**On "the square adlayer": the model behind the words.** Adsorbed atoms occupy the sites of a square lattice, at most one per site. With $n_i=0$ or $1$ and chemical potential $\mu$, counted from the free energy of an isolated adsorbed atom, the grand-canonical energy is

$$\mathcal H=w\sum_{\langle ij\rangle}n_in_j-\mu\sum_i n_i .$$

The first sum counts each nearest-neighbour pair once. The convention is $w<0$ for attraction and $w>0$ for repulsion. Further neighbours do not interact, $w$ does not depend on temperature, and the substrate is rigid. For the mapping to spins take $N=L^2$ sites with periodic boundaries and $L$ even.

**On "half coverage means zero field".** Put $n_i=(1+s_i)/2$ with $s_i=\pm1$. Each site has four bonds, so a quarter of its chemical-potential term can be assigned to each. At $\mu=2w$ one bond then carries

$$w\,n_in_j-\frac{w}{2}(n_i+n_j)=\frac w4\,s_is_j-\frac w4 .$$

The linear terms have cancelled. Summing over the $2N$ bonds gives

$$\mathcal H=\frac w4\sum_{\langle ij\rangle}s_is_j-\frac{wN}{2}.$$

This energy is unchanged when all spins are reversed, so $\langle s_i\rangle=0$ and the mean coverage is $\theta=1/2$. No other $\mu$ gives this coverage on the finite lattice, because

$$\frac{\partial\theta}{\partial\mu}=\frac{\mathrm{Var}\left(\sum_i n_i\right)}{Nk_BT}>0 .$$

**On "the sign of $w$ drops out".** For attraction set $\sigma_i=s_i$. For repulsion divide the lattice like a chessboard into sublattices A and B, and set $\sigma_i=s_i$ on A and $\sigma_i=-s_i$ on B. Every bond joins A to B, so $s_is_j=-\sigma_i\sigma_j$. In both cases

$$\frac{\mathcal H}{k_BT}=-K\sum_{\langle ij\rangle}\sigma_i\sigma_j+\text{const},\qquad K=\frac{|w|}{4k_BT}.$$

The absence of a field matters here: for repulsion, a uniform field on $s$ would become a field of alternating sign on $\sigma$.

**On "given a single transition": what is assumed.** Let $Z(K)=\sum_{\{\sigma\}}\exp\left(K\sum_{\langle ij\rangle}\sigma_i\sigma_j\right)$ and $f(K)=\lim_{N\to\infty}N^{-1}\ln Z(K)$. The limit exists for these finite-range interactions. The premise has two parts:

1. $f$ is non-analytic at one point $K_c$ in $0<K<\infty$, and at no other.
2. The spontaneous magnetisation $m$ of the $\sigma$ spins vanishes for $K<K_c$ and is positive for $K>K_c$.

Duality supplies the value of $K_c$.

**On the high-temperature sum.** Now take an $L\times L$ block with free edges. It has $N=L^2$ sites and $B=2L(L-1)$ bonds. Since $\sigma_i\sigma_j=\pm1$,

$$e^{K\sigma_i\sigma_j}=\cosh K\,(1+\sigma_i\sigma_j\tanh K).$$

Multiply out the product over bonds. Each term selects a set $G$ of bonds, and the sum over spins removes it if any site touches an odd number of selected bonds. Each surviving term contributes $2^N$, so

$$Z_{\rm free}(K)=2^N\cosh^B\!K\sum_{G\ \rm even}(\tanh K)^{|G|}.$$

**On the low-temperature sum.** Place a spin on each of the $(L-1)^2$ square faces of the block, and hold the outer face at $+1$. Faces that share a bond interact with coupling $K^*$. Let $G$ be the set of bonds that separate unlike faces. Each such bond replaces a factor $e^{K^*}$ by $e^{-K^*}$, so

$$Z^*_+(K^*)=e^{BK^*}\sum_G e^{-2K^*|G|}.$$

**On "the two sums run over the same sets".** A circuit around any site returns to the face where it began, so it meets an even number of colour changes. Every set of separating bonds is therefore even.

Conversely, take an even set $G$. Give each face the sign $(-1)^c$, where $c$ is the number of bonds of $G$ crossed on a path from the outer face. The sign must not depend on the path, which requires every closed path to cross $G$ an even number of times. A closed path decomposes into retraced steps, which cross a bond twice, and simple loops. For a simple loop, add the numbers of $G$-bonds at all enclosed sites. This sum is even, and it counts enclosed bonds twice and crossed bonds once. The number of crossed bonds is therefore even. With the outer face fixed, each even set thus corresponds to one colouring.

**On the duality relation.** The sums agree term by term if

$$e^{-2K^*}=\tanh K .$$

Then, for every finite block,

$$Z_{\rm free}(K)=2^N\cosh^B\!K\;e^{-BK^*}\,Z^*_+(K^*).$$

A block of three by three sites tests this, with $N=9$ and $B=12$. At the chosen coupling $K=$ 0.3, the sum over $2^9$ site configurations gives 899.230. The right-hand side, with its sum over $2^4$ face configurations, gives 899.230.

**On "the boundary does not matter".** The fixed outer face acts through $4(L-1)$ bonds. Removing one bond changes $\ln Z^*_+$ by at most $K^*$, so the total change per site vanishes as $L\to\infty$. The same argument connects free and periodic edges. With $B/N\to2$ and $(L-1)^2/N\to1$,

$$f(K)=f(K^*)+\ln\left(2\cosh^2K\,e^{-2K^*}\right)=f(K^*)+\ln\sinh2K ,$$

where the last step uses $e^{-2K^*}=\tanh K$.

**On "hence the critical point is self-dual".** From the definition of $K^*$,

$$\sinh2K^*=\frac{1}{2}\left(\frac1{\tanh K}-\tanh K\right)=\frac1{\sinh2K},$$

or $\sinh2K\,\sinh2K^*=1$. The relation is symmetric, so applying the map twice restores $K$. The map is analytic for $K>0$, with derivative $dK^*/dK=-1/\sinh2K$, and it exchanges weak and strong coupling. The added term $\ln\sinh2K$ is also analytic for $K>0$. Therefore $f$ is non-analytic at $K$ if and only if it is non-analytic at $K^*$.

Without the first premise, this would permit a pair of distinct singular points, $K_1$ and $K_1^*$. With a single singular point, $K_c=K_c^*$, and hence

$$\sinh^2 2K_c=1,\qquad 2K_c=\ln(1+\sqrt2).$$

$K$ runs along the horizontal axis, and the falling curve gives the dual coupling $K^*$ from $e^{-2K^*}=\tanh K$. It crosses the line $K^*=K$ once, at $K_c=$ 0.441. Every coupling below this value is paired with one above it.

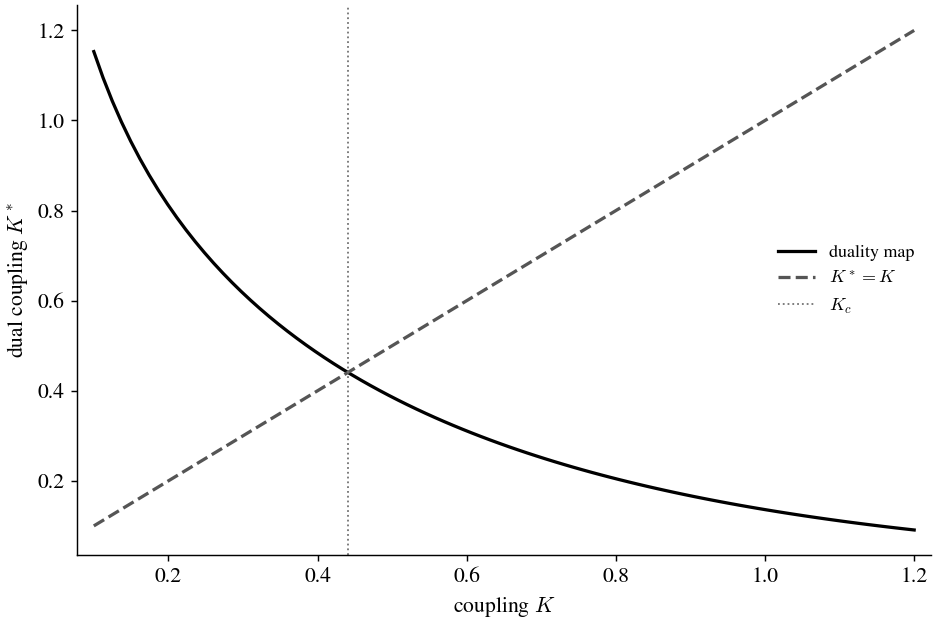

Substituting $K_c=|w|/(4k_BT_c)$ gives

$$\boxed{k_BT_c=\frac{|w|}{2\ln(1+\sqrt2)}}$$

Numerically, $k_BT_c/|w|=$ 0.567.

**On "fixed coverage instead of fixed chemical potential".** The grand potential per site at $\mu=2w$ is $-w/2-k_BTf(K)$. Equivalence of ensembles, valid for these finite-range interactions, gives the Helmholtz energy per site at $\theta=1/2$ by adding $\mu\theta=w$:

$$a(1/2,T)=\frac w2-k_BTf(K).$$

The added constant leaves the singular temperature unchanged.

**On "islands or c(2×2)".** The second premise says that $\sigma$ orders below $T_c$. Its meaning for the atoms depends on the sign of $w$.

- *Attraction.* Here $\sigma=s$, so the two ordered phases have coverages $(1+m)/2$ and $(1-m)/2$. If the dense phase covers a fraction $x$ of the surface, an overall coverage of one half requires $x(1+m)/2+(1-x)(1-m)/2=1/2$, so $x=1/2$. The layer separates into dense and dilute regions: island condensation.
- *Repulsion.* Here $\langle s\rangle=m$ on one sublattice and $-m$ on the other. The sublattice coverages are $(1+m)/2$ and $(1-m)/2$, while the mean coverage stays at one half. As $m\to1$, one chessboard sublattice is full and the other empty. This is the c(2×2) arrangement.

**On a number for Br on Ag(100) at half coverage.** Treat the layer as the model above, with Br atoms on a square array of equivalent sites and an assumed nearest-neighbour repulsion $w=$ 60 meV. The spin coupling is $|w|/4=$ 15 meV, and

$$T_c=\frac{w}{2k_B\ln(1+\sqrt2)}$$

gives $T_c=$ 395 K. In this model the c(2×2) order appears on cooling through that temperature. Because $T_c$ is proportional to $w$, each meV in the assumed repulsion contributes 6.58 K. An attraction of the same magnitude would give island condensation at the same $T_c$.